# Flat-band shift as the first moment of the ion profile

## Premises and conventions

**Student:** Why should the flat-band voltage depend on where the ions sit? They carry the same charge wherever I put them.

**Lecturer:** Their charge fixes a field, and the voltage depends on the distance over which that field acts. To make this quantitative, let a planar dielectric fill $0<x<L$, with a metal gate at $x=0$ and a uniformly doped semiconductor at $x=L$. The layers extend without edges. The dielectric is linear and isotropic, with uniform absolute permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.

The ions have charge density $\rho(x)$ per unit volume and stay in place while the voltage is set. There is no other free charge in the dielectric or trapped at its interfaces. A sheet of ions at either interface counts as lying just inside the dielectric.

**Student:** The voltage I apply is not the electrostatic potential difference, though. The gate and the semiconductor can have different work functions.

**Lecturer:** Call the potential $\phi$, the field $E=-d\phi/dx$, and the gate voltage relative to the semiconductor bulk $V_G$. The work functions enter as an offset $V_0$, which we take to be independent of the ions:

$$\phi(0)-\phi_{\mathrm{bulk}}=V_G-V_0 .$$

Flat band means that the semiconductor contains no field and no space charge, so $\phi(L)=\phi_{\mathrm{bulk}}$. Without ions the dielectric is then field-free too, and the flat-band voltage is $V_0$. With ions it is $V_{FB}$, and the shift is

$$\Delta V_{FB}=V_{FB}-V_0=\big[\phi(0)-\phi(L)\big]_{\text{flat band}} . \tag{1}$$

The result to be proved is

$$\Delta V_{FB}=-\frac{1}{\varepsilon}\int_0^L x\,\rho(x)\,dx , \tag{2}$$

with $x$ measured from the gate.

## First route: integrating the field

**Student:** Gauss's law gives the slope of the field. You still need a boundary value, and I don't know the charge on the gate.

**Lecturer:** Take the boundary value at the other face. The normal displacement is continuous at $x=L$, because that interface carries no charge beyond the ions already counted. At flat band the displacement vanishes on the semiconductor side. Hence

$$\varepsilon\frac{dE}{dx}=\rho(x),\qquad E(L)=0 .$$

Integrating from $x$ to $L$ gives

$$E(x)=-\frac{1}{\varepsilon}\int_x^L\rho(s)\,ds . \tag{3}$$

The field at any plane is thus set by the ions between that plane and the semiconductor. The potential difference in (1) is the integral of this field:

$$\Delta V_{FB}=\int_0^L E(x)\,dx=-\frac{1}{\varepsilon}\int_0^L dx\int_x^L\rho(s)\,ds .$$

**Student:** That is a double integral of the charge. I see no factor of $x$ in it.

**Lecturer:** The region of integration is the triangle $0\le x\le s\le L$. Exchange the order, so that $x$ runs from $0$ to $s$ at fixed $s$:

$$\Delta V_{FB}=-\frac{1}{\varepsilon}\int_0^L\rho(s)\left(\int_0^s dx\right)ds=-\frac{1}{\varepsilon}\int_0^L s\,\rho(s)\,ds .$$

Renaming $s$ as $x$ gives (2). Each ion is weighted by the length of dielectric between it and the gate.

**Student:** I distrust the sign. Positive ions raise the potential around them, yet you get a negative shift.

**Lecturer:** Let $Q=\int_0^L\rho\,dx$ be the ion charge per unit area, and put $x=0$ in (3). The gate carries the charge $\varepsilon E(0)=-Q$ per unit area: with the semiconductor neutral, the gate holds the whole countercharge. For positive ions the field points toward the gate, so the gate lies at a lower potential than the semiconductor.

A single sheet at $x_0$, for instance, makes a field $-Q/\varepsilon$ between the gate and $x_0$ and none beyond, so its shift is $-Qx_0/\varepsilon$. For any profile with $Q\neq0$, define the centroid $\bar x=Q^{-1}\int_0^L x\rho\,dx$ and the capacitance per unit area $C=\varepsilon/L$. Then (2) reads

$$\Delta V_{FB}=-\frac{Q\,\bar x}{\varepsilon}=-\frac{Q}{C}\,\frac{\bar x}{L} . \tag{4}$$

## Second route: reciprocity

**Student:** You had to find the field of the ions first. If their density varied along the film, (3) would be lost. Can you get the shift without solving for their field?

**Lecturer:** Yes, by comparing two electrostatic states of the same capacitor. Treat both faces of the dielectric as conducting plates, labelled $G$ for gate and $S$ for substrate. Allow the density $\rho(\mathbf r)$ to vary in all three directions, repeating laterally with a cell of area $A$.

In one state the potential is $\phi$, the plate potentials are $\phi_G$ and $\phi_S$, and the mean plate charges per unit area are $\sigma_G$ and $\sigma_S$. The other state has the same periodicity, and its quantities carry a tilde. Consider the integral over one cell of the dielectric

$$J=\int\varepsilon\,\nabla\phi\cdot\nabla\tilde\phi\;d^3r .$$

Since $\nabla\cdot(\varepsilon\nabla\phi)=-\rho$, the integrand is

$$\varepsilon\,\nabla\phi\cdot\nabla\tilde\phi=\nabla\cdot\big(\tilde\phi\,\varepsilon\nabla\phi\big)+\rho\,\tilde\phi .$$

The divergence theorem turns the first term into a surface integral, in which opposite side faces cancel by periodicity. On each plate $\tilde\phi$ is constant, and $\varepsilon\nabla\phi\cdot\mathbf n$ is the local surface charge when the normal $\mathbf n$ points out of the dielectric. Therefore

$$J=\int\rho\,\tilde\phi\;d^3r+A\big(\sigma_G\tilde\phi_G+\sigma_S\tilde\phi_S\big).$$

The definition of $J$ is symmetric in the two states, so we may exchange them and equate the results. This gives Green's reciprocity theorem:

$$\frac1A\int\rho\,\tilde\phi\;d^3r+\sigma_G\tilde\phi_G+\sigma_S\tilde\phi_S=\frac1A\int\tilde\rho\,\phi\;d^3r+\tilde\sigma_G\phi_G+\tilde\sigma_S\phi_S . \tag{5}$$

**Student:** The unknown potential $\phi$ is still there on the right, and so is the unknown gate charge on the left.

**Lecturer:** We choose the second state to remove both. Let the first be the contaminated capacitor, with $\phi_G=V$ and $\phi_S=0$. Let the second be the clean capacitor, with its gate grounded and its substrate at a potential $U\neq0$:

$$\tilde\rho=0,\qquad\tilde\phi=\frac{Ux}{L},\qquad\tilde\sigma_G=-CU .$$

Write $\langle\rho\rangle(x)$ for the average of $\rho$ over the cell area at depth $x$. Equation (5) becomes

$$\frac{U}{L}\int_0^L x\,\langle\rho\rangle\,dx+\sigma_S\,U=-CUV ,$$

and $U$ cancels:

$$\sigma_S=-CV-\frac1L\int_0^L x\,\langle\rho\rangle\,dx . \tag{6}$$

With both plates grounded, an ion of charge $q$ at depth $x$ thus induces $-qx/L$ on the substrate. Taking a constant $\tilde\phi$ in (5) shows that the ions and the two plates together are neutral, so the gate receives the remainder, $-q(1-x/L)$.

**Student:** But you have replaced the semiconductor by a metal. A metal has no bands to flatten.

**Lecturer:** Return to a profile that depends on $x$ alone. At flat band the semiconductor surface is an equipotential that no field enters. By the uniqueness theorem, the field in the dielectric is fixed by $\rho$ and the potentials of its two faces. A metal plate at the same potential therefore leaves that field unchanged, and since no field reaches it, it carries no charge.

Flat band thus requires $\sigma_S=0$. Equation (6) is linear in $V$ with nonzero slope, so it has a single root, and by (1) that root is the shift:

$$\Delta V_{FB}=-\frac{1}{CL}\int_0^L x\,\rho\,dx=-\frac1\varepsilon\int_0^L x\,\rho(x)\,dx .$$

This is (2) again. Here the weight $x$ came from the potential of the clean capacitor, and the field of the ions was never calculated.

## What each route assumes

**Student:** Both arguments use Gauss's law. In what sense are they independent?

**Lecturer:** Neither uses a result of the other, but they share their physical premises. These are electrostatics, a linear dielectric, no charge other than that counted in $\rho$ and on the electrodes, and an offset $V_0$ that the ions leave unchanged. Both refer to the profile present when flat band is reached. Holding the ions in place makes this the same profile as before the voltage was set.

The first route also assumes planar symmetry, which reduces Gauss's law to an ordinary differential equation. It imposes flat band as the local condition $E(L)=0$, and it delivers the whole field (3).

The second route assumes that both faces are equipotentials and that the flux through the sides of the cell cancels. It needs the symmetry of $J$, which a scalar permittivity provides. It imposes the condition $\sigma_S=0$ on the mean charge, and it does not need a laterally uniform profile to reach (6).

**Student:** Then the second route proves more. For patchy contamination I put $\langle\rho\rangle$ into (2), and the bands are flat everywhere.

**Lecturer:** That does not follow, because a zero mean allows local charge of both signs. Take a sheet at $0<x_0<L$ with charge $Q(1+\cos ky)$ per unit area, where $y$ runs along the film and $k>0$. Between conducting plates, its modulated part produces the potential

$$\phi_1=\frac{Q\cos ky}{\varepsilon k}\,\frac{\sinh(kx_<)\,\sinh\big(k(L-x_>)\big)}{\sinh kL},$$

where $x_<$ and $x_>$ are the smaller and the larger of $x$ and $x_0$. This function obeys Laplace's equation off the sheet and vanishes on both plates. Its displacement jumps by $Q\cos ky$ across the sheet, as required. At the voltage that makes the mean substrate charge zero, the local substrate charge is

$$\varepsilon\,\frac{\partial\phi_1}{\partial x}\bigg|_{x=L}=-Q\,\frac{\sinh kx_0}{\sinh kL}\,\cos ky .$$

A change of gate voltage adds a uniform term and cannot cancel this. For a patchy profile, (2) with $\langle\rho\rangle$ gives the voltage at which an equipotential substrate is neutral on average.

**Student:** You also kept $\varepsilon$ uniform. Suppose I put a low-permittivity film on top of an oxide.

**Lecturer:** Then the weight changes, in the same way on both routes. For a permittivity $\varepsilon(x)$, define

$$g(x)=\int_0^x\frac{ds}{\varepsilon(s)} .$$

On the first route, (3) holds with $\varepsilon(x)$ in place of $\varepsilon$, and exchanging the integrations produces $g(s)$ in place of $s/\varepsilon$. On the second, the clean capacitor has $\tilde\phi=Ug(x)/g(L)$ and $C=1/g(L)$. Either way,

$$\Delta V_{FB}=-\int_0^L g(x)\,\rho(x)\,dx .$$

Uniform permittivity is the premise that makes $g$ proportional to $x$, and so turns this integral into a first moment.

## Sodium ions in a model oxide

**Student:** How much can position matter for a fixed amount of sodium?

**Lecturer:** Represent an SiO₂ capacitor by a model oxide of thickness 100 nm with an assumed relative permittivity of 4. Give it an assumed areal density $N$ of 10¹¹ cm⁻² of Na⁺ ions, so that $Q=eN$, with $e$ the elementary charge. The numbers that follow belong to this model. The voltage scale in (4) is $Q/C$, which is 0.452 V.

Compare sheets, a uniform profile, and exponential layers with an assumed decay length $\lambda$ of 10 nm. For a layer against the semiconductor, $\rho\propto e^{x/\lambda}$, and integration by parts gives

$$\bar x=\frac{\int_0^L x\,e^{x/\lambda}\,dx}{\int_0^L e^{x/\lambda}\,dx}=\frac{L}{1-e^{-L/\lambda}}-\lambda .$$

Its mirror image against the gate has its centroid at $L$ minus this value. Equation (4) then gives the following shifts.

| Profile | Centroid (nm) | Shift (V) |
|---|---|---|
| Sheet at the gate | 0 | 0 |
| Exponential layer at the gate | 10.0 | −0.0452 |
| Uniform | 50 | −0.226 |
| Sheet at the midplane | 50 | −0.226 |
| Exponential layer at the semiconductor | 90.0 | −0.407 |
| Sheet at the semiconductor | 100 | −0.452 |

The two exponential layers hold the same charge, yet their shifts differ by a factor of 9.00.

The decay length $\lambda$ is varied in the plot, which shows the shifts of both layers at fixed $L$ = 100 nm, $\varepsilon_r$ = 4 and $N$ = 10¹¹ cm⁻². For $\lambda\ll L$ the layers act as sheets, and the shift tends to zero for the one at the gate and to −0.452 V for the one at the semiconductor. For $\lambda\gg L$ both centroids approach the midplane, and the two curves converge on the shift of the uniform profile, −0.226 V.

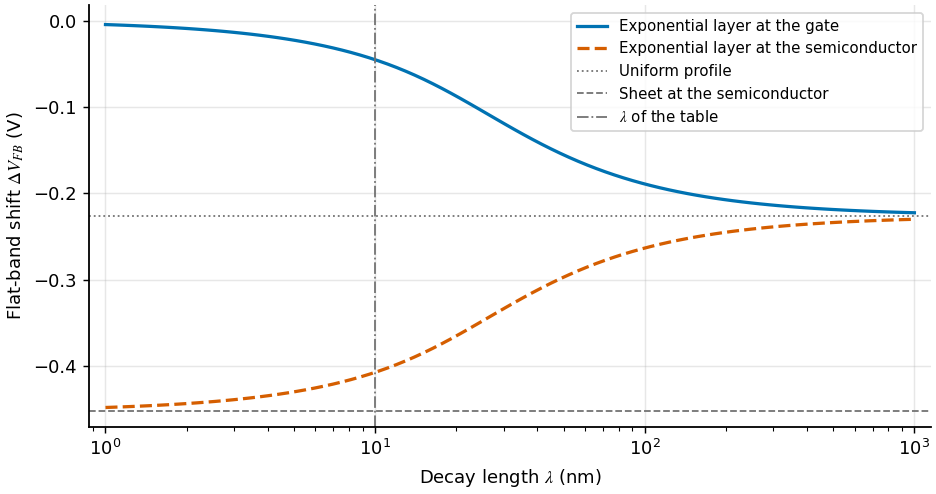

**Student:** The uniform profile and the midplane sheet give the same shift, and the sheet at the gate gives none. Then one flat-band reading cannot count the ions.

**Lecturer:** It fixes the product $N\bar x$, and from that you get a bound. For singly charged positive ions $\rho\ge0$, so $\bar x\le L$, and (4) gives

$$N\ge\frac{\varepsilon\,|\Delta V_{FB}|}{eL} .$$

A negative shift of magnitude 0.3 V in the model oxide therefore requires at least 6.63 × 10¹⁰ ions per cm². That minimum is reached when all of them lie at the semiconductor interface. Spread uniformly, they would have to number 1.33 × 10¹¹ per cm² to give the same shift.